# Where does the factor $l(l+1)/[j(j+1)]$ in the hyperfine constant come from, and why is $A(p_{1/2})/A(p_{3/2})=5$?

## Question

I am working on an exercise about a model alkali atom patterned on the $3p$ doublet of $^{23}$Na. It has one electron outside closed shells, an assumed nuclear spin $I$ = 1.5 and an assumed nuclear $g$ factor $g_I$ = 1.5. The exercise sets the magnetic dipole constants at $A/h$ = 94.4 MHz for $3p_{1/2}$ and 18.5 MHz for $3p_{3/2}$, and asks what they say about the electron.

I can write down the interaction of two dipoles, but I do not see how it turns into $A\,\mathbf I\cdot\mathbf j$. In particular:

1. How do the orbital and spin contributions combine into the single factor $l(l+1)/[j(j+1)]$?
2. Why does the level with the smaller $j$ have the larger constant, and should the ratio of my two numbers be 5?
3. For $l=0$ the factor $l(l+1)$ vanishes and $\langle r^{-3}\rangle$ diverges. Why does the hydrogenic formula still give the contact result?

## Answer

The derivation is split into eight problems. Problems 1 to 4 settle the angular part, Problems 5 and 6 the radial part, and Problems 7 and 8 apply the result to your numbers.

**Premises and conventions**

- SI units are used. The angular momenta $\mathbf l$, $\mathbf s$, $\mathbf j=\mathbf l+\mathbf s$ and $\mathbf I$ are in units of $\hbar$. The constant $A_j$ is an energy, and $A_j/h$ is the corresponding frequency.
- The electron is nonrelativistic, with charge $-e$ and mass $m_e$. Its spin $g$ factor is set to 2, so its spin moment is $-2\mu_B\mathbf s$, with $\mu_B=e\hbar/2m_e$.
- The nucleus is a fixed point at the origin. Its magnetic moment is $\boldsymbol\mu=g_I\mu_N\mathbf I$, with $\mu_N=e\hbar/2m_p$, and it has no higher multipole moments.
- The closed shells are rigid and carry no angular momentum or magnetisation. Together with the nucleus they produce a central potential energy $V(r)$, which near the origin is a Coulomb term plus a smooth function.
- The electron is bound, with radial function $u(r)/r$, where $u$ is real and $\int_0^\infty u^2\,dr=1$. Near the origin $u\propto r^{l+1}$.
- For $l>0$, spin–orbit coupling separates the levels $j=l\pm\tfrac12$ by much more than the hyperfine matrix elements, and the hyperfine interaction is treated to first order within each level. The effect of spin–orbit coupling on $u$ is left out, so both levels share one radial function.

### Problem 1. The interaction operator

*Show that the part of the electron's Hamiltonian that is linear in the nuclear moment has the form $C\,\mathbf I\cdot\mathbf N$, where $\mathbf N$ acts on the electron. Find $C$ and $\mathbf N$.*

**Solution.** The vector potential of the nuclear dipole is

$$\boldsymbol{\mathcal A}=\frac{\mu_0}{4\pi}\,\frac{\boldsymbol\mu\times\mathbf r}{r^3}=\frac{\mu_0}{4\pi}\,\nabla\times\frac{\boldsymbol\mu}{r}.$$

Replace $\mathbf p$ by $\mathbf p+e\boldsymbol{\mathcal A}$ in the kinetic energy, and add the energy of the spin moment in the field $\mathbf B=\nabla\times\boldsymbol{\mathcal A}$. The terms linear in $\boldsymbol\mu$ are

$$H_{\rm hf}=\frac{e}{2m_e}\left(\mathbf p\cdot\boldsymbol{\mathcal A}+\boldsymbol{\mathcal A}\cdot\mathbf p\right)+2\mu_B\,\mathbf s\cdot\mathbf B .$$

Since $\boldsymbol{\mathcal A}$ is a curl, its divergence vanishes and the two orderings in the bracket are equal. With $(\boldsymbol\mu\times\mathbf r)\cdot\mathbf p=\hbar\,\boldsymbol\mu\cdot\mathbf l$, the orbital term becomes

$$\frac{e}{m_e}\,\boldsymbol{\mathcal A}\cdot\mathbf p=\frac{\mu_0}{4\pi}\,2\mu_B\,\frac{\boldsymbol\mu\cdot\mathbf l}{r^3}.$$

For the spin term, expand the double curl:

$$\mathbf B=\frac{\mu_0}{4\pi}\left[\nabla(\boldsymbol\mu\cdot\nabla)\frac1r-\boldsymbol\mu\,\nabla^2\frac1r\right].$$

The derivatives are taken as distributions,

$$\partial_i\partial_k\frac1r=\frac{3\hat r_i\hat r_k-\delta_{ik}}{r^3}-\frac{4\pi}{3}\,\delta_{ik}\,\delta^3(\mathbf r),$$

where $\hat{\mathbf r}=\mathbf r/r$. The first term is to be integrated outside a small sphere whose radius then goes to zero. The trace of this identity is $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. The delta function therefore enters $\mathbf B$ with the weight $-4\pi/3+4\pi=8\pi/3$:

$$\mathbf B=\frac{\mu_0}{4\pi}\left[\frac{3(\boldsymbol\mu\cdot\hat{\mathbf r})\hat{\mathbf r}-\boldsymbol\mu}{r^3}+\frac{8\pi}{3}\,\boldsymbol\mu\,\delta^3(\mathbf r)\right].$$

Adding the orbital and spin terms and inserting $\boldsymbol\mu=g_I\mu_N\mathbf I$ gives

$$H_{\rm hf}=C\,\mathbf I\cdot\mathbf N,\qquad C=\frac{\mu_0}{4\pi}\,2\mu_B\,g_I\mu_N, \tag{1}$$

$$\mathbf N=\frac{\mathbf G}{r^3}+\frac{8\pi}{3}\,\mathbf s\,\delta^3(\mathbf r),\qquad \mathbf G=\mathbf l-\mathbf s+3(\mathbf s\cdot\hat{\mathbf r})\hat{\mathbf r}. \tag{2}$$

The term with the delta function is the contact term. The operator $\mathbf G$ acts on the angles and the spin and commutes with any function of $r$.

### Problem 2. Reduction to $A_j\,\mathbf I\cdot\mathbf j$

*Show that within one fine-structure level $H_{\rm hf}$ acts as $A_j\,\mathbf I\cdot\mathbf j$. Find the hyperfine energies, and relate $A_j$ to the magnetic field at the nucleus.*

**Solution.** The operator $\mathbf N$ is built from $\mathbf r$, $\mathbf l$ and $\mathbf s$, and it transforms as a vector under the rotations generated by $\mathbf j$. The projection theorem, which is the Wigner–Eckart theorem for a vector operator between states of one level with $j>0$, then gives

$$\langle j m'|\mathbf N|j m\rangle=\frac{\langle\mathbf N\cdot\mathbf j\rangle}{j(j+1)}\,\langle j m'|\mathbf j|j m\rangle .$$

The expectation value of the scalar $\mathbf N\cdot\mathbf j$ is independent of $m$. First-order perturbation theory uses the matrix of $H_{\rm hf}$ within the level, so we may replace it by

$$H_{\rm hf}\to A_j\,\mathbf I\cdot\mathbf j,\qquad A_j=C\,\frac{\langle\mathbf N\cdot\mathbf j\rangle}{j(j+1)}. \tag{3}$$

Introduce the total angular momentum $\mathbf F=\mathbf I+\mathbf j$. Squaring it gives $2\,\mathbf I\cdot\mathbf j=\mathbf F^2-\mathbf I^2-\mathbf j^2$, so the energy shifts are

$$E_F=\frac{A_j}{2}\left[F(F+1)-I(I+1)-j(j+1)\right], \tag{4}$$

with $F=|I-j|,\dots,I+j$. Subtracting neighbouring values gives the interval rule $E_F-E_{F-1}=A_jF$.

The $z$ component of the projection theorem in the state $m=j$ gives a second expression for the same constant:

$$A_j=\frac{C}{j}\,\langle j j|N_z|j j\rangle . \tag{5}$$

Writing Eq. (1) as $-\boldsymbol\mu\cdot\mathbf B_e$ identifies the field of the electron at the nucleus as $\mathbf B_e=-(\mu_0/4\pi)\,2\mu_B\mathbf N$. By Eq. (5), its mean value in the state $m=j$ is

$$\langle B_{e,z}\rangle=-\frac{j\,A_j}{g_I\mu_N}. \tag{6}$$

### Problem 3. The constant for $l>0$

*Evaluate $\mathbf G\cdot\mathbf j$ and obtain $A_j$ for an electron with $l>0$.*

**Solution.** The wave function behaves as $r^l$ near the origin, so the contact term contributes nothing for $l>0$. The radial average

$$\langle r^{-3}\rangle=\int_0^\infty\frac{u^2}{r^3}\,dr$$

converges, because its integrand behaves as $r^{2l-1}$. The state is a product of a radial function and a spin-angular function, so $\langle\mathbf N\cdot\mathbf j\rangle=\langle r^{-3}\rangle\langle\mathbf G\cdot\mathbf j\rangle$. Now expand:

$$\mathbf G\cdot\mathbf j=(\mathbf l-\mathbf s)\cdot(\mathbf l+\mathbf s)+3(\mathbf s\cdot\hat{\mathbf r})(\hat{\mathbf r}\cdot\mathbf l)+3(\mathbf s\cdot\hat{\mathbf r})^2 .$$

The three terms are evaluated in turn.

- The components of $\mathbf l$ commute with those of $\mathbf s$, so the cross terms in the first product cancel. It equals $\mathbf l^2-\mathbf s^2=\mathbf l^2-\tfrac34$.
- The second term vanishes, because $\mathbf r\cdot(\mathbf r\times\mathbf p)=0$.
- For spin $\tfrac12$ we have $\mathbf s=\boldsymbol\sigma/2$, and the Pauli matrices obey $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$. The third term is therefore $\tfrac34$.

The two constants cancel and leave the operator identity

$$\mathbf G\cdot\mathbf j=\mathbf l^2 .$$

Inserting its eigenvalue $l(l+1)$ in Eq. (3) gives the result:

$$\boxed{A_j=\frac{\mu_0}{4\pi}\,2\mu_B\,g_I\mu_N\,\langle r^{-3}\rangle\,\frac{l(l+1)}{j(j+1)}}\qquad(l>0). \tag{7}$$

This answers your first question. The numerator $l(l+1)$ is the scalar product $\mathbf G\cdot\mathbf j$, which is the same in both levels, and the denominator $j(j+1)$ comes from the projection on $\mathbf j$.

Apart from $g_I$, each factor in Eq. (7) is positive, so both constants have the sign of $g_I$. With a common radial function, $C$ and $\langle r^{-3}\rangle$ drop out of their ratio:

$$\frac{A_{l-1/2}}{A_{l+1/2}}=\frac{(l+\frac12)(l+\frac32)}{(l-\frac12)(l+\frac12)}=\frac{2l+3}{2l-1}. \tag{8}$$

The ratio is $5$ for a $p$ electron, $7/3$ for a $d$ electron and $9/5$ for an $f$ electron, whatever the form of $V(r)$.

### Problem 4. Orbital and spin parts separately

*Write $K=C\langle r^{-3}\rangle$. Use Eq. (5) and explicit wave functions to find $A_j$ for $j=l+\frac12$ and for $p_{1/2}$. Trace the ratio 5 to the orbital and spin fields.*

**Solution.** For $l>0$, Eq. (5) reads $A_j=K\langle G_z\rangle/j$, with

$$G_z=l_z+\left[3(\mathbf s\cdot\hat{\mathbf r})\cos\theta-s_z\right].$$

The first term is the orbital part, and the bracket is the spin-dipole part.

For $j=m=l+\tfrac12$ the state is the spherical harmonic $Y_{ll}$ with spin up. The orbital part is $l$. The components $s_x$ and $s_y$ average to zero, so the spin-dipole part is $\tfrac12\left(3\langle\cos^2\theta\rangle-1\right)$. Since $|Y_{ll}|^2\propto\sin^{2l}\theta$, an integration by parts gives

$$\langle\sin^2\theta\rangle=\frac{\int_0^\pi\sin^{2l+3}\theta\,d\theta}{\int_0^\pi\sin^{2l+1}\theta\,d\theta}=\frac{2l+2}{2l+3}.$$

Hence $\langle\cos^2\theta\rangle=1/(2l+3)$, and

$$\langle G_z\rangle=l-\frac{l}{2l+3}=\frac{l(l+1)}{l+\frac32}.$$

Here $l+\tfrac32=j+1$, so division by $j$ reproduces Eq. (7). For $p_{3/2}$ the two parts are $1$ and $-\tfrac15$, and their sum is $\tfrac45$.

For $p_{1/2}$ with $m=\tfrac12$, the Clebsch–Gordan coefficients and spherical harmonics in the Condon–Shortley convention give

$$\sqrt{\tfrac23}\,Y_{11}\,|{\downarrow}\rangle-\sqrt{\tfrac13}\,Y_{10}\,|{\uparrow}\rangle=-\frac{1}{\sqrt{4\pi}}\begin{pmatrix}\cos\theta\\ \sin\theta\,e^{i\phi}\end{pmatrix}.$$

The component with $m_l=1$ has the weight $\tfrac23$, so the orbital part is $\tfrac23$. At a given direction $\hat{\mathbf r}$, the column is a normalised spinor whose spin points along the polar angle $2\theta$ and the azimuth $\phi$. The local mean values are therefore $\tfrac12\cos2\theta$ for $s_z$ and $\tfrac12\cos\theta$ for $\mathbf s\cdot\hat{\mathbf r}$. The probability density is isotropic, and the averages of $\cos^2\theta$ and $\cos2\theta$ over the sphere are $\tfrac13$ and $-\tfrac13$. The spin-dipole part is

$$\tfrac32\langle\cos^2\theta\rangle-\tfrac12\langle\cos2\theta\rangle=\tfrac12+\tfrac16=\tfrac23 ,$$

and $\langle G_z\rangle=\tfrac43$. Dividing each part by $j$ gives its contribution to $A_j/K$:

| Level | Orbital | Spin dipole | $A_j/K$ |
|---|---|---|---|
| $p_{1/2}$ | $4/3$ | $4/3$ | $8/3$ |
| $p_{3/2}$ | $2/3$ | $-2/15$ | $8/15$ |

Both totals agree with Eq. (7). In $p_{1/2}$ the spin field at the nucleus adds to the orbital field, and in $p_{3/2}$ it opposes it. The total fields in the states $m=j$ are in the ratio $\tfrac43:\tfrac45$, which is $5/3$. The division by $j$ in Eq. (5) supplies a further factor 3, and the product of these two factors is the ratio 5.

### Problem 5. One formula for $l=0$ and $l>0$

*Find $A_{1/2}$ for an $s$ electron. Then use the radial equation to express both this constant and Eq. (7) through the mean of $dV/dr$.*

**Solution.** In an $s$ state the orbital term vanishes. The spin-dipole term vanishes too, because $3\hat r_i\hat r_k-\delta_{ik}$ averages to zero over each sphere around the origin. The contact term remains, and $\mathbf j=\mathbf s$, so

$$A_{1/2}=\frac{8\pi}{3}\,C\,|\psi(0)|^2=\frac23\,C\,u'(0)^2\qquad(l=0). \tag{9}$$

The second form follows from $\psi=u/(\sqrt{4\pi}\,r)$, with a prime denoting $d/dr$.

For any $l$, the radial equation at energy $E$ is

$$u''=Wu,\qquad W=\frac{l(l+1)}{r^2}+\frac{2m_e}{\hbar^2}\,(V-E).$$

Multiply it by $2u'$, which gives $(u'^2)'=W\,(u^2)'$. Integrate from zero to infinity, by parts on the right:

$$\left[u'^2\right]_0^\infty=\left[Wu^2\right]_0^\infty-\int_0^\infty W'u^2\,dr .$$

Both brackets vanish at infinity for a bound state. At the origin $Wu^2$ also vanishes, since it behaves as $r^{2l}$ for $l>0$ and as $r$ for $l=0$. What remains is $u'(0)^2=\langle W'\rangle$. Differentiating $W$ and rearranging gives

$$\frac{m_e}{\hbar^2}\langle V'\rangle=\begin{cases}l(l+1)\langle r^{-3}\rangle, & l>0,\\[2pt] \tfrac12\,u'(0)^2, & l=0.\end{cases} \tag{10}$$

The first line uses $u'(0)=0$ for $l>0$. The second uses the absence of a centrifugal term in $W$ for $l=0$.

Inserting the first line in Eq. (7) gives

$$A_j=\frac{C}{j(j+1)}\,\frac{m_e}{\hbar^2}\left\langle\frac{dV}{dr}\right\rangle . \tag{11}$$

Inserting the second line in Eq. (9) gives $A_{1/2}=\tfrac43\,C\,(m_e/\hbar^2)\langle V'\rangle$. This is Eq. (11) again, because $1/[j(j+1)]=\tfrac43$ for $j=\tfrac12$.

Equation (11) thus holds for $l=0$ as well as for $l>0$, in any potential that meets the premises. This answers your third question. The product $l(l+1)\langle r^{-3}\rangle$ is undefined for an $s$ state, but for $l>0$ it equals a multiple of $\langle V'\rangle$. That mean value is finite for $l=0$, where it gives the contact term with the correct coefficient.

### Problem 6. Hydrogenic states

*Evaluate Eq. (11) for $V=-Ze^2/(4\pi\varepsilon_0r)$, and compare the case $l=0$ with Eq. (9).*

**Solution.** With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$,

$$\frac{m_e}{\hbar^2}\langle V'\rangle=\frac{Z}{a_0}\,\langle r^{-2}\rangle .$$

The mean of $r^{-2}$ follows from the Hellmann–Feynman theorem, applied to the radial Hamiltonian $H_r$ with $l$ as a continuous parameter. At a fixed number $n_r$ of radial nodes, the eigenvalue is

$$E=-\frac{\hbar^2Z^2}{2m_ea_0^2\,n^2},\qquad n=n_r+l+1 .$$

The parameter $l$ enters $H_r$ through the centrifugal term $\hbar^2l(l+1)/(2m_er^2)$. The relation $\langle\partial H_r/\partial l\rangle=\partial E/\partial l$ therefore reads

$$\frac{\hbar^2(2l+1)}{2m_e}\,\langle r^{-2}\rangle=\frac{\hbar^2Z^2}{m_ea_0^2\,n^3},$$

so that $\langle r^{-2}\rangle=Z^2/[a_0^2n^3(l+\tfrac12)]$. For $l>0$, Eq. (10) then gives

$$\langle r^{-3}\rangle=\frac{Z^3}{a_0^3\,n^3\,l(l+\frac12)(l+1)}. \tag{12}$$

For $l\ge0$, Eq. (11) gives

$$\boxed{A_j=\frac{C}{a_0^3}\,\frac{Z^3}{n^3\,(l+\frac12)\,j(j+1)}}. \tag{13}$$

For $l=0$ and $j=\tfrac12$ this is $\tfrac83\,CZ^3/(a_0^3n^3)$. The hydrogenic $s$ functions have $|\psi(0)|^2=Z^3/(\pi a_0^3n^3)$, and inserting this in Eq. (9) gives the same value. At fixed $n\ge2$ and $Z$, Eq. (13) yields

$$A(s_{1/2}):A(p_{1/2}):A(p_{3/2})=\tfrac83:\tfrac89:\tfrac{8}{45}=15:5:1 .$$

The energy scale can be written with the fine-structure constant $\alpha$ and the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$. Using $\mu_0=1/(\varepsilon_0c^2)$ and $\hbar/(m_ec\,a_0)=\alpha$, we get

$$\frac{C}{a_0^3}=\frac{g_I}{2}\,\alpha^2\,\frac{m_e}{m_p}\,E_h .$$

Divided by $h$, this is $g_I$ times 95.41 MHz.

### Problem 7. The $3p$ doublet of the exercise

*Take the model atom of the question, with the assumed $I$ = 1.5 and $g_I$ = 1.5, nuclear charge number 11 and ten core electrons. Use $A_{1/2}/h$ = 94.4 MHz and $A_{3/2}/h$ = 18.5 MHz. Find (a) the hyperfine levels, (b) the ratio of the constants, (c) $\langle r^{-3}\rangle$ and the field at the nucleus, and (d) the charge number of a hydrogenic $3p$ state with the same $\langle r^{-3}\rangle$.*

**Solution.** The two constants are treated as given data of the exercise, and the results below belong to the model.

**(a)** The level $j=\tfrac12$ splits into $F=1,2$, and the level $j=\tfrac32$ into $F=0,1,2,3$. Equation (4) gives the shifts from each fine-structure level:

| Level | $F$ | $E_F/A_j$ | $E_F/h$ (MHz) | $(E_F-E_{F-1})/h$ (MHz) |
|---|---|---|---|---|
| $3p_{1/2}$ | 2 | $3/4$ | 70.8 | 188.8 |
| $3p_{1/2}$ | 1 | $-5/4$ | -118.0 | none |
| $3p_{3/2}$ | 3 | $9/4$ | 41.6 | 55.5 |
| $3p_{3/2}$ | 2 | $-3/4$ | -13.9 | 37.0 |
| $3p_{3/2}$ | 1 | $-11/4$ | -50.9 | 18.5 |
| $3p_{3/2}$ | 0 | $-15/4$ | -69.4 | none |

In each level the shifts, weighted by $2F+1$, add up to zero, so the interaction leaves the centre of gravity in place.

**(b)** The ratio of the given constants is 5.10, which exceeds the value 5 of Eq. (8) by 2.1 percent. Equivalently, Eq. (8) and the given $A_{1/2}$ predict $A_{3/2}/h$ = 18.9 MHz, against the given 18.5 MHz. This comparison involves neither $g_I$ nor the potential.

**(c)** By the table of Problem 4, $K=\tfrac38A_{1/2}$ and $K=\tfrac{15}{8}A_{3/2}$, so each level gives its own value of $K$. The assumed $g_I$ makes $C/(ha_0^3)$ = 143.1 MHz. Then $\langle r^{-3}\rangle=K/C$, and Eq. (6) gives the field:

| Level | $K/h$ (MHz) | $a_0^3\langle r^{-3}\rangle$ | $\langle B_{e,z}\rangle$ for $m=j$ (T) |
|---|---|---|---|
| $3p_{1/2}$ | 35.4 | 0.247 | −4.13 |
| $3p_{3/2}$ | 34.7 | 0.242 | −2.43 |

The negative sign means that the field points against $\mathbf j$. A nuclear moment with $g_I>0$ then has its lowest energy when $\mathbf I$ is opposed to $\mathbf j$, in agreement with the smallest $F$ lying lowest in part (a).

**(d)** For $n=3$ and $l=1$, Eq. (12) gives $a_0^3\langle r^{-3}\rangle=Z^3/81$. Complete screening by the core corresponds to $Z=1$, for which Eq. (13) gives $A_{1/2}/h$ = 4.71 MHz. No screening corresponds to $Z$ = 11 and gives 6.27 GHz. The given constant lies between these values. Define an effective charge number by

$$Z_{\rm eff}=\left(81\,a_0^3\langle r^{-3}\rangle\right)^{1/3}.$$

It is 2.72 from $3p_{1/2}$ and 2.70 from $3p_{3/2}$. The value of $\langle r^{-3}\rangle$ from $3p_{1/2}$ is 20 times that of a $3p$ electron in the field of a unit charge. Within the model, the electron must therefore reach the region where the core screens the nucleus incompletely.

The hydrogenic constants of $3s_{1/2}$, $3p_{1/2}$ and $3p_{3/2}$ form three parallel lines on logarithmic axes, because each grows as $Z^3$ and their ratios stay at $15:5:1$. The lines are Eq. (13) for $n=3$ and $g_I$ = 1.5, drawn from complete screening at $Z=1$ to no screening at $Z$ = 11. The two $p$ lines reach the given constants, marked horizontally, at almost the same charge number, 2.72 and 2.70, since the given ratio is close to 5.

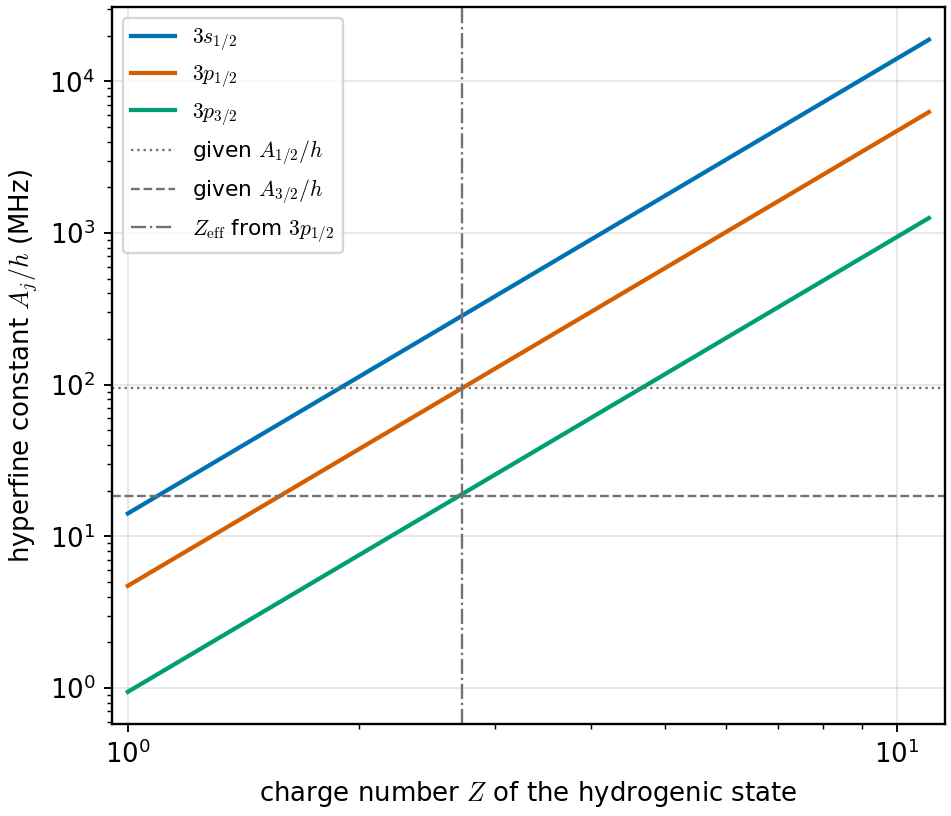

### Problem 8. The departure from 5

*Assume that each given constant is uncertain by at most 0.05 MHz, half a unit of its last digit. Can a different choice of $V(r)$ or $g_I$ account for the ratio? If not, fit the data by relaxing one premise at a time.*

**Solution.** Shifting the two constants in opposite directions by the full uncertainty puts the ratio between 5.09 and 5.12. This interval excludes 5. Equation (8) contains neither $V$ nor $g_I$, so no choice of them fits both constants under the original premises.

*Different radial functions.* Problem 3 treats each level separately, so Eq. (7) still holds if each level has its own radial function. The ratio then becomes

$$\frac{A_{1/2}}{A_{3/2}}=5\,\frac{\langle r^{-3}\rangle_{1/2}}{\langle r^{-3}\rangle_{3/2}} .$$

The data are fitted if the radial average in $3p_{1/2}$ is 1.021 times that in $3p_{3/2}$.

*An isotropic spin term.* Keep a common radial function, but let the core acquire a spherical spin density proportional to the valence spin $\mathbf s$. By Eq. (2), such a density acts on the nucleus through the contact term, and it adds $b\,\mathbf I\cdot\mathbf s$ to the Hamiltonian, with an unknown energy $b$. Squaring $\mathbf l=\mathbf j-\mathbf s$ gives the projection factor of $\mathbf s$:

$$\frac{\langle\mathbf s\cdot\mathbf j\rangle}{j(j+1)}=\frac{j(j+1)-l(l+1)+\frac34}{2j(j+1)} .$$

This is $-\tfrac13$ for $p_{1/2}$ and $+\tfrac13$ for $p_{3/2}$, so

$$A_{1/2}=\tfrac83K-\tfrac13b,\qquad A_{3/2}=\tfrac{8}{15}K+\tfrac13b .$$

Adding the two equations eliminates $b$, and subtracting the first from five times the second eliminates $K$:

$$K=\tfrac{5}{16}\left(A_{1/2}+A_{3/2}\right),\qquad b=\tfrac12\left(5A_{3/2}-A_{1/2}\right).$$

The data give $K/h$ = 35.3 MHz and $b/h$ = −0.95 MHz, so the magnitude of $b$ is 2.7 percent of $K$. With $g_I>0$, the negative sign means that the core's spin density at the nucleus is opposed to the valence spin. The radial average from this fit is $a_0^3\langle r^{-3}\rangle$ = 0.247, which lies between the two values of Problem 7.

Each of these modifications fits two data with two parameters, so the two constants cannot decide between them. In both, Eq. (7) assigns the model's $3p$ electron a value of $a_0^3\langle r^{-3}\rangle$ between 0.242 and 0.247, and its angular factor $1/[j(j+1)]$ accounts for the ratio of 94.4 MHz to 18.5 MHz to within 2.1 percent.